## Dyson line shape of conduction electron resonance

A metal plate much thicker than both the skin depth and the distance spins diffuse during $T_2$ absorbs microwaves in a skin layer at each face. Its resonance line therefore mixes absorption with dispersion, and the mixture depends on the ratio of that distance to the skin depth.

### Premises and conventions

- The plate fills $0<z<d$. Both faces carry the same tangential microwave field $\mathrm{Re}(H_s e^{-i\omega t})$ along $X$, with $H_s$ real and held fixed. The static field $B_0=\mu_0H_0$ lies in the plate along $Z$, perpendicular to $X$.
- Ohm's law $J=\sigma E$ is local, and displacement current is dropped.
- Spins have one precession frequency $\omega_0=\gamma B_0$, with $\gamma>0$ the magnitude of the gyromagnetic ratio. They relax with time $T_2$, diffuse with constant $D$, and do not flip at the faces. Their static susceptibility is $\chi_0$.
- $\omega T_2\gg1$ and $K\equiv\omega\chi_0T_2/2\ll1$. Results are of first order in $K$.

Define

$$\delta^2=\frac{2}{\mu_0\sigma\omega},\quad T_D=\frac{\delta^2}{D},\quad L^2=DT_2,\quad x=(\omega-\omega_0)T_2,\quad y=-x .$$

At fixed $\omega$, $y$ increases with the static field. $A$ denotes the greatest height of the field derivative above zero, and $B$ its greatest depth below zero.

### Spin response

For electrons $d\mathbf M/dt=-\gamma\,\mathbf M\times\mathbf B$. The combination $M_-=M_X-iM_Y$ then obeys, with relaxation and diffusion added,

$$\frac{\partial M_-}{\partial t}=-i\omega_0M_- -\frac{M_-}{T_2}+D\frac{\partial^2M_-}{\partial z^2}+i\gamma M_0\mu_0H_X,\qquad M_0=\chi_0H_0 .$$

The field $H_X=\tfrac12(He^{-i\omega t}+H^*e^{i\omega t})$ drives the resonant term $M_-=m(z)e^{-i\omega t}$ with its first half. The second half is off resonance by about $2\omega$ and is dropped because $\omega T_2\gg1$. The normal component $M_Y$ produces a demagnetizing field $-M_Y$. Its torque is smaller than the relaxation term by a factor of order $\omega_0\chi_0T_2\simeq2K$, so it enters at the next order.

Since $\gamma\mu_0M_0=\omega_0\chi_0\simeq\omega\chi_0$ across the line, multiplication by $T_2$ gives

$$L^2m''-(1-ix)m=-iKH,\qquad m'(0)=m'(d)=0. \tag{1}$$

The boundary conditions apply for $D>0$. For $D=0$, $m=\chi H$ with

$$\chi=\chi'+i\chi''=\frac{iK}{1-ix},\qquad \chi''=\frac{K}{1+x^2},\qquad \chi'=-\frac{Kx}{1+x^2}. \tag{2}$$

### Absorbed power

With $H$ along $X$ and $E$ along the in-plane direction $\hat z\times\hat X$, Maxwell's equations read $H'=\sigma E$ and $-E'=i\omega\mu_0(H+m)$. Hence

$$H''=k^2(H+m),\qquad k^2=-i\omega\mu_0\sigma=-\frac{2i}{\delta^2},\qquad k=\frac{1-i}{\delta}. \tag{3}$$

Without spins, $H=H_su$ with $u=\cosh[k(z-d/2)]/\cosh(kd/2)$. The spins add a field $h$ satisfying $h''-k^2h=k^2m$ and $h(0)=h(d)=0$. Multiply by $u$ and integrate by parts. Because $u''=k^2u$ and $u=1$ at both faces,

$$h'(d)-h'(0)=k^2\int_0^d u\,m\,dz .$$

The time-averaged Poynting flux into the plate, per unit area of plate, is $\mathrm{Re}\{H_s[H'(d)-H'(0)]\}/(2\sigma)$. Using $k^2/\sigma=-i\omega\mu_0$, its change is

$$\Delta P=\tfrac12\omega\mu_0H_s\,\mathrm{Im}\int_0^d u\,m\,dz. \tag{4}$$

The factor in the integral is $u$, not $u^*$. This phase mixes $\chi'$ into the absorption.

### Thick plate

Let $d\gg\delta$ and $d\gg L$. The two faces then contribute independently, and near one of them $u=e^{-kz}$. Put $s=\sqrt{1-ix}$ and $q=s/L$, with positive real parts. The decaying solution of (1) with $m'(0)=0$ is

$$m=\frac{iKH_s}{L^2(q^2-k^2)}\left(e^{-kz}-\frac kq e^{-qz}\right).$$

The integral needed in (4) contains

$$\frac1{2k}-\frac{k}{q(q+k)}=\frac{(q-k)(q+2k)}{2kq(q+k)} .$$

With $\kappa=kL=(1-i)\sqrt{T_2/T_D}$ this gives

$$\int_0^\infty e^{-kz}m\,dz=\frac{iKH_s}{2k}\,G,\qquad G=\frac{s+2\kappa}{s(s+\kappa)^2}.$$

Since $i/(2k)=(i-1)\delta/4$, the change per face is

$$\Delta P_1=\frac{\omega\mu_0\delta KH_s^2}{8}\,F,\qquad F=\mathrm{Re}\,G-\mathrm{Im}\,G. \tag{5}$$

The power per face without spins is $P_0=H_s^2/(2\sigma\delta)$, so $\Delta P_1/P_0=KF/2$.

**Slow diffusion, $T_D\gg T_2$.** Here $\kappa\to0$ and $G\to1/(1-ix)$. By (2),

$$F=\frac{\chi'+\chi''}{K}=\frac{1+y}{1+y^2},\qquad \frac{dF}{dy}=\frac{1-2y-y^2}{(1+y^2)^2}. \tag{6}$$

A second differentiation gives

$$\frac{d^2F}{dy^2}=\frac{2(y-1)(y^2+4y+1)}{(1+y^2)^3}.$$

The stationary points of the derivative are $y=1$ and $y=-2\pm\sqrt3$. The values there are $-\tfrac12$ and $(5\pm3\sqrt3)/8$, respectively. The derivative vanishes as $|y|\to\infty$, so these values contain both extremes:

$$\frac AB=\frac{5+3\sqrt3}{4}. \tag{7}$$

This ratio is 2.55. The positive lobe lies on the low-field side.

**Fast diffusion, $T_D\ll T_2$.** At fixed $y$, $|\kappa|\gg|s|$ and $G\to2/(s\kappa)=(1+i)\sqrt{T_D/T_2}/s$. Therefore

$$F=-2\sqrt{\frac{T_D}{T_2}}\,\mathrm{Im}(1-ix)^{-1/2},\qquad \frac{dF}{dy}=\sqrt{\frac{T_D}{T_2}}\,\mathrm{Re}(1-ix)^{-3/2}. \tag{8}$$

Set $y=\tan\theta$ with $|\theta|<\pi/2$. The shape of the derivative is $p=\cos(3\theta/2)\cos^{3/2}\theta$, and

$$\frac{dp}{d\theta}=-\tfrac32\cos^{1/2}\theta\,\sin\frac{5\theta}{2}.$$

Its zeros are $\theta=0$, where $p=1$, and $\theta=\pm2\pi/5$, where $p=-\cos^{5/2}(2\pi/5)$. At the ends of the interval $p\to0$. With $\cos(2\pi/5)=1/(1+\sqrt5)$,

$$\frac AB=(1+\sqrt5)^{5/2}. \tag{9}$$

This ratio is 18.8. The derivative is even in $y$: a central peak stands between two equal shallow minima.

How does the asymmetry pass from one diffusion limit to the other? The plot shows $A/B$ for the thick plate, obtained from the full $F$ in (5), against $T_D/T_2$, the only parameter on which it depends. It falls from close to the fast-diffusion value 18.8 at small $T_D/T_2$ to the slow-diffusion value 2.55 at large $T_D/T_2$.

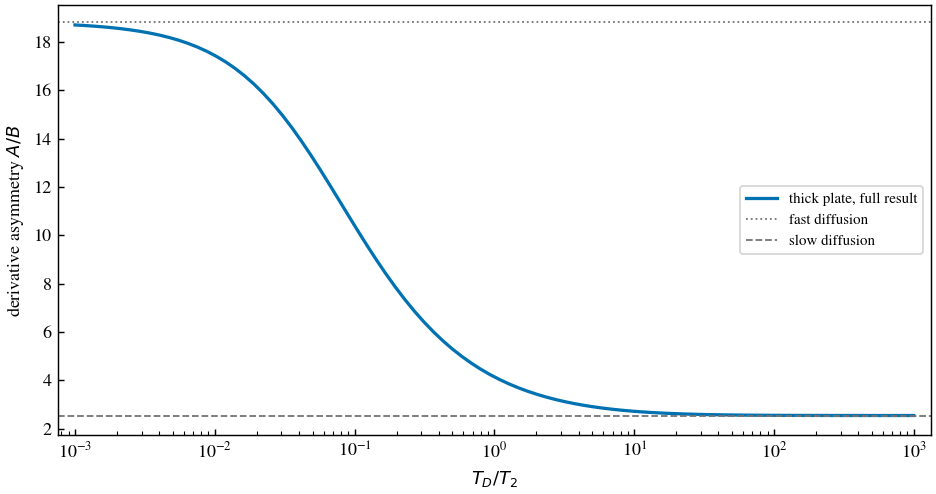

### Thin plate

For $d\ll\delta$, $u\to1$ and the driving field is uniform. The uniform solution $m=\chi H_s$ satisfies (1) for every $D$, and (4) gives

$$\Delta P=\tfrac12\omega\mu_0dH_s^2\chi''. \tag{10}$$

The line is Lorentzian. Its field derivative is proportional to $-2y/(1+y^2)^2$, which is odd, so $A/B=1$.

### Numerical illustration: fixed moments in a contact metal

Consider a model contact-metal plate of thickness 0.5 mm, containing Gd³⁺ ions, at a microwave frequency of 9.5 GHz. The moments are assumed to be fixed and independent, with a single resonance line, so $D=0$ and the static limit (6) applies. Further assumed parameters are a resistivity of 1.0 × 10⁻⁷ Ω m, $g=$ 2, $T_2=$ 1 ns and $\chi_0=$ 1.0 × 10⁻⁵.

The skin depth is 1.63 µm, and the plate is 306 times thicker. The small parameters are $1/(\omega T_2)=$ 0.0168 and $K=$ 2.98 × 10⁻⁴. The premises of the thick-plate result are thus met.

With $\gamma=g\mu_B/\hbar$, the resonance field is $B_r=\omega/\gamma=$ 339.4 mT, and one unit of $y$ corresponds to $1/(\gamma T_2)=$ 5.69 mT. The derivative has these features:

| Feature | $y$ | Static field (mT) |
|---|---:|---:|
| Positive peak | $-2+\sqrt3$ | 337.9 |
| Zero crossing | $-1+\sqrt2$ | 341.7 |
| Negative peak | $1$ | 345.1 |

The zero crossing lies 2.36 mT above the resonance field. Reading it as the resonance field would give an apparent $g$ of 1.986 instead of the assumed value. At this crossing $F=(1+\sqrt2)/2$, and the relative change of absorbed power is $KF/2=$ 1.80 × 10⁻⁴.

For mobile spins with the same $T_2$ in the same plate, $T_D=T_2$ would require $D=\delta^2/T_2=$ 26.7 cm²/s. For the fixed moments $T_D/T_2$ is infinite, and the model's derivative asymmetry is **$A/B=$ 2.55**.